# Flat-band shift from nitrogen-related charge buried by reoxidation

A fixed sheet charge $Q$ per unit area lies at the silicon interface of an oxide of thickness $x_0$. Reoxidation then grows a further oxide thickness $d$ between the sheet and the silicon. For a uniform permittivity $\varepsilon$, this page derives two results:

$$
\Delta V_Q=-\frac{Q x_0}{\varepsilon},\qquad Q_{\rm eq}=Q\,\frac{x_0}{x_0+d}.
$$

The first is the contribution of the sheet to the flat-band voltage, which does not depend on $d$. The second is the charge that would have to sit at the new silicon interface to give the same contribution, and it falls as $d$ grows.

## Premises and conventions

1. **Geometry.** All quantities vary along one axis $x$. The gate plane is $x=0$ and the silicon surface is $x=t$, with $x$ increasing from gate to silicon. The field $E$ is positive when it points towards the silicon.
2. **Two capacitors are compared.** One receives its gate without reoxidation and has $t=x_0$. The other receives its gate after reoxidation and has $t=x_0+d$.
3. **Growth at the silicon side.** Reoxidation adds oxide at the silicon interface and leaves the thickness above the sheet unchanged. The sheet is therefore at distance $x_0$ from the gate in both capacitors.
4. **Fixed charge.** $Q$ has the same value in both capacitors and does not depend on gate voltage. It may have either sign.
5. **Permittivity.** The oxide has one permittivity $\varepsilon$ throughout, except in the section that assigns different values to the two layers.
6. **Gate and substrate.** The gate is an ideal conductor. The work-function difference, gate minus silicon, divided by the elementary charge, is $\phi_{ms}$. It is the same in both capacitors.

The gate voltage $V_G$ is measured relative to the silicon bulk. It divides as

$$
V_G=\phi_{ms}+V_{\rm ox}+\psi_s,\qquad V_{\rm ox}=\int_0^t E\,dx,
$$

where $\psi_s$ is the potential of the silicon surface relative to its bulk. Flat band means $\psi_s=0$ with no field and no space charge in the silicon. The flat-band voltage is therefore

$$
V_{FB}=\phi_{ms}+V_{\rm ox}\big|_{\text{flat band}}.
$$

The whole effect of oxide charge on $V_{FB}$ is contained in the oxide voltage drop at flat band.

## Step 1: the flat-band field for any charge profile

Let $\rho(x)$ be the fixed charge per unit volume in the oxide. Gauss's law in one dimension reads

$$
\frac{dE}{dx}=\frac{\rho(x)}{\varepsilon}.
$$

At flat band the field in the silicon is zero. Integrating from a point $x$ in the oxide to the silicon side of the interface gives

$$
0-\varepsilon E(x)=\int_x^t\rho(x')\,dx',
$$

so that

$$
E(x)=-\frac{1}{\varepsilon}\int_x^t\rho(x')\,dx'.
$$

Any sheet located at $x=t$ is counted in this integral. The field at $x$ is thus set by the charge between $x$ and the silicon. The gate carries all of the charge that compensates the net oxide charge, because the silicon carries none.

## Step 2: the first moment of the charge

Insert this field into the oxide voltage drop:

$$
V_{\rm ox}=-\frac1\varepsilon\int_0^t dx\int_x^t\rho(x')\,dx'.
$$

The integration region is $0<x<x'<t$. For a fixed $x'$, the variable $x$ runs from 0 to $x'$. Exchanging the order of integration gives

$$
V_{\rm ox}=-\frac1\varepsilon\int_0^t\rho(x')\left(\int_0^{x'}dx\right)dx'
=-\frac1\varepsilon\int_0^t x'\rho(x')\,dx'.
$$

Each charge is weighted by its distance from the gate. The total flat-band voltage is

$$
V_{FB}=\phi_{ms}-\frac1\varepsilon\int_0^t x\,\rho(x)\,dx.
$$

This expression is linear in $\rho$, so the contributions of separate charges add.

## Step 3: the buried sheet

For a sheet, $\rho(x)=Q\,\delta(x-x_0)$. The first moment is $Qx_0$, and the contribution to the flat-band voltage is

$$
\Delta V_Q=-\frac{Qx_0}{\varepsilon}.
$$

The same result follows from the field in each layer. With this sheet as the sole oxide charge, the flat-band field is

$$
E(x)=
\begin{cases}
-Q/\varepsilon, & 0<x<x_0,\\
0, & x_0<x<t.
\end{cases}
$$

The original oxide contributes $-Qx_0/\varepsilon$ to the voltage drop. The oxide grown beneath the sheet contributes zero, because its field is zero. This is why $d$ is absent from $\Delta V_Q$.

For the capacitor without reoxidation, the sheet is at the silicon interface and $t=x_0$. Its contribution is again $-Qx_0/\varepsilon$. Burying the sheet therefore leaves its flat-band contribution unchanged.

A positive $Q$ gives a negative shift, and a negative $Q$ gives a positive shift.

## Step 4: the equivalent interface charge

The equivalent interface charge $Q_{\rm eq}$ is defined as the sheet charge at $x=t$ that produces the same flat-band contribution in the same capacitor. A sheet at $x=t$ has first moment $Q_{\rm eq}t$, so the definition requires

$$
-\frac{Q_{\rm eq}t}{\varepsilon}=-\frac{Qx_0}{\varepsilon}.
$$

Cancelling $-1/\varepsilon$ and dividing by $t$ gives $Q_{\rm eq}=Qx_0/t$. After reoxidation, $t=x_0+d$, and hence

$$
Q_{\rm eq}=Q\,\frac{x_0}{x_0+d}.
$$

In terms of the oxide capacitance per unit area, $C=\varepsilon/t$, the definition is $Q_{\rm eq}=-C\,\Delta V_Q$. Reoxidation lowers $C$ while $\Delta V_Q$ stays constant, so $Q_{\rm eq}$ falls in proportion to $C$.

The difference between the actual and equivalent charges is

$$
Q-Q_{\rm eq}=Q\,\frac{d}{x_0+d}.
$$

This difference does not represent lost charge: $Q$ was held constant throughout. It comes from converting an unchanged voltage into a charge at a more distant plane.

## Step 5: the meaning of the equivalent charge away from flat band

The definition in Step 4 uses flat band. The following calculation shows that the same $Q_{\rm eq}$ describes the effect of the sheet on the silicon at every gate voltage for which the premises hold.

Let $E_1$ be the field above the sheet and $E_2$ the field below it. Gauss's law at the sheet and the total oxide voltage give two equations:

$$
E_2-E_1=\frac Q\varepsilon,\qquad E_1x_0+E_2d=V_{\rm ox}.
$$

Substitute $E_1=E_2-Q/\varepsilon$ into the second equation:

$$
E_2(x_0+d)-\frac{Qx_0}{\varepsilon}=V_{\rm ox}.
$$

Therefore

$$
E_2=\frac{V_{\rm ox}+Qx_0/\varepsilon}{x_0+d},\qquad
E_1=\frac{V_{\rm ox}-Qd/\varepsilon}{x_0+d}.
$$

Let $\sigma_s$ be the silicon charge per unit area. The field vanishes in the neutral silicon bulk, so Gauss's law from the lower oxide to the bulk gives $\sigma_s=-\varepsilon E_2$. With $C=\varepsilon/(x_0+d)$,

$$
\sigma_s=-CV_{\rm ox}-Q\frac{x_0}{x_0+d}
=-CV_{\rm ox}-Q_{\rm eq}.
$$

Now replace the buried sheet by a charge $Q_{\rm eq}$ at the silicon interface. The oxide field is then uniform and equals $V_{\rm ox}/t$. Gauss's law across the interface gives

$$
\sigma_s+Q_{\rm eq}=-\varepsilon\frac{V_{\rm ox}}{t}=-CV_{\rm ox},
$$

which is the same relation. The silicon charge responds identically in the two cases. For a known $t$ and $\varepsilon$, this relation contains $Q$ and $x_0$ through their product alone, so it cannot determine the two separately.

The gate charge per unit area is $\sigma_g=\varepsilon E_1$, or

$$
\sigma_g=CV_{\rm ox}-Q\frac{d}{x_0+d}.
$$

Adding the two electrode charges gives $\sigma_g+\sigma_s=-Q$, as overall neutrality requires. At $V_{\rm ox}=0$ the silicon carries the fraction $x_0/(x_0+d)$ of the compensating charge, and the gate carries the fraction $d/(x_0+d)$. At flat band, $\sigma_s=0$ and the gate carries all of it. Setting $\sigma_s=0$ also returns $V_{\rm ox}=-Q_{\rm eq}/C=-Qx_0/\varepsilon$, in agreement with Step 3.

## Charge spread over a finite depth

Suppose that $Q$ is spread uniformly over a layer of width $w\le x_0$ just above the original interface. Its density is $Q/w$ for $x_0-w<x<x_0$. The first moment is

$$
\frac Qw\int_{x_0-w}^{x_0}x\,dx
=\frac{Q}{2w}\left[x_0^2-(x_0-w)^2\right]
=Q\left(x_0-\frac w2\right).
$$

The contribution is therefore

$$
\Delta V_Q=-\frac Q\varepsilon\left(x_0-\frac w2\right),\qquad
Q_{\rm eq}=Q\,\frac{x_0-w/2}{x_0+d}.
$$

The distance $x_0$ of the sheet is replaced by the distance of the layer's centroid. The shift remains independent of $d$, and the limit $w\to0$ restores the sheet result.

## Adding charge at the new interface

Let the reoxidised interface carry its own fixed charge $Q_i$ per unit area. By the additivity found in Step 2,

$$
V_{FB}(d)=\phi_{ms}-\frac{Qx_0}{\varepsilon}-\frac{Q_i(x_0+d)}{\varepsilon}.
$$

The buried charge has the fixed lever arm $x_0$, while the new interface charge has the full oxide thickness as its lever arm. A dependence of $V_{FB}$ on $d$ is therefore compatible with a constant buried contribution.

Consider a series of reoxidised capacitors with different $d$ and the same $Q$, $Q_i$, $x_0$, $\varepsilon$ and $\phi_{ms}$. Their flat-band voltages lie on the line $V_{FB}=A+Bd$, with

$$
B=-\frac{Q_i}{\varepsilon},\qquad
A=\phi_{ms}-\frac{(Q+Q_i)x_0}{\varepsilon}.
$$

The slope gives $Q_i=-\varepsilon B$. The intercept gives $Q+Q_i=\varepsilon(\phi_{ms}-A)/x_0$. Subtracting the first from the second yields

$$
Q=\frac{\varepsilon(\phi_{ms}-A)}{x_0}+\varepsilon B.
$$

Here $A$ is the extrapolation of the reoxidised series to $d=0$. With known $\phi_{ms}$, $x_0$ and $\varepsilon$, the series separates the buried charge from the new interface charge.

## Different permittivities above and below the sheet

Let the original oxide have permittivity $\varepsilon_1$ and the new oxide $\varepsilon_2$. At flat band, the field below the sheet is still zero and the field above it is $-Q/\varepsilon_1$. Hence

$$
\Delta V_Q=-\frac{Qx_0}{\varepsilon_1}.
$$

A charge at the silicon interface produces the same displacement in both layers, $-Q_{\rm eq}$. Its flat-band contribution is $-Q_{\rm eq}(x_0/\varepsilon_1+d/\varepsilon_2)$. Equating the two contributions gives

$$
Q_{\rm eq}=Q\,
\frac{x_0/\varepsilon_1}{x_0/\varepsilon_1+d/\varepsilon_2}.
$$

The shift remains independent of the new layer. Setting $\varepsilon_1=\varepsilon_2$ recovers the ratio of thicknesses.

## Numerical illustration: an N₂O-grown tunnel oxide after dry reoxidation

The oxide grown in N₂O is 8 nm thick before reoxidation. The model places all nitrogen-related charge in a sheet at its original silicon interface, so $x_0$ equals this thickness. The remaining parameters are assumed:

- Dry reoxidation adds 2 nm of oxide beneath the sheet.
- The relative permittivity is 3.9 in both layers.
- The sheet holds 5 × 10¹¹ positive elementary charges per cm².
- The new interface carries no fixed charge, $Q_i=0$.

With $q$ the elementary charge and $N$ the assumed number density of the sheet, $Q=qN$. The flat-band field in the original oxide is $-Q/\varepsilon$ = −2.32 × 10⁵ V/cm. Multiplying by $x_0$ gives the flat-band contribution

$\Delta V_Q$ = −186 mV.

The equivalent number density after reoxidation is $N x_0/(x_0+d)$ = 4.00 × 10¹¹ cm⁻². The two capacitors compare as follows.

| Quantity | Without reoxidation | After reoxidation |
|---|---:|---:|
| Total oxide thickness (nm) | 8 | 10 |
| Actual sheet density (cm⁻²) | 5 × 10¹¹ | 5 × 10¹¹ |
| Flat-band contribution (mV) | −186 | −186 |
| Oxide capacitance relative to the first capacitor | 1 | 0.800 |
| Equivalent interface density (cm⁻²) | 5 × 10¹¹ | 4.00 × 10¹¹ |

The equivalent density falls by 1.00 × 10¹¹ cm⁻², although the model removes no charge.

Step 4 is illustrated by plotting the actual and equivalent sheet densities against the added thickness $d$, with $x_0$ = 8 nm and $N$ = 5 × 10¹¹ cm⁻² held fixed. The two agree at $d=0$; as $d$ grows, the actual density stays constant while the equivalent density falls, ever more slowly, and reaches half of $N$ at $d=x_0$.

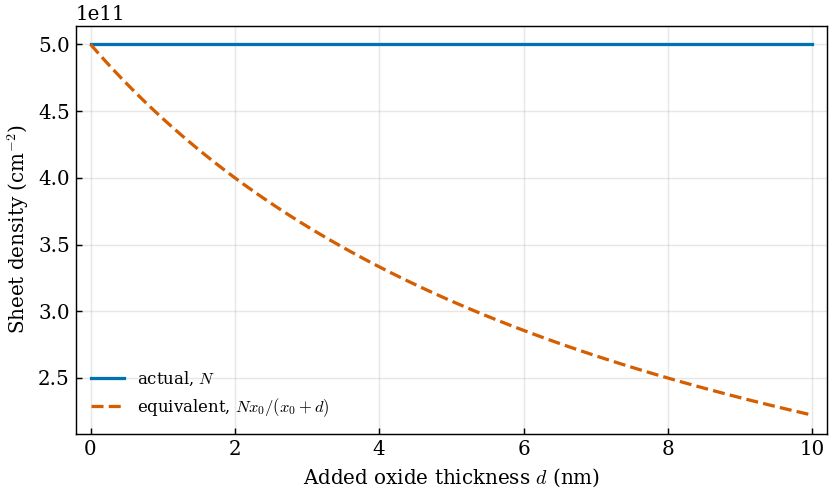

If the same charge were instead placed at the new silicon interface, its lever arm would be $x_0+d$ and its contribution would be −232 mV. The difference from the buried sheet is $-Qd/\varepsilon$ = −46.4 mV. In this model, the charge left at the original interface therefore gives the smaller shift in magnitude, and that shift is the same as before reoxidation.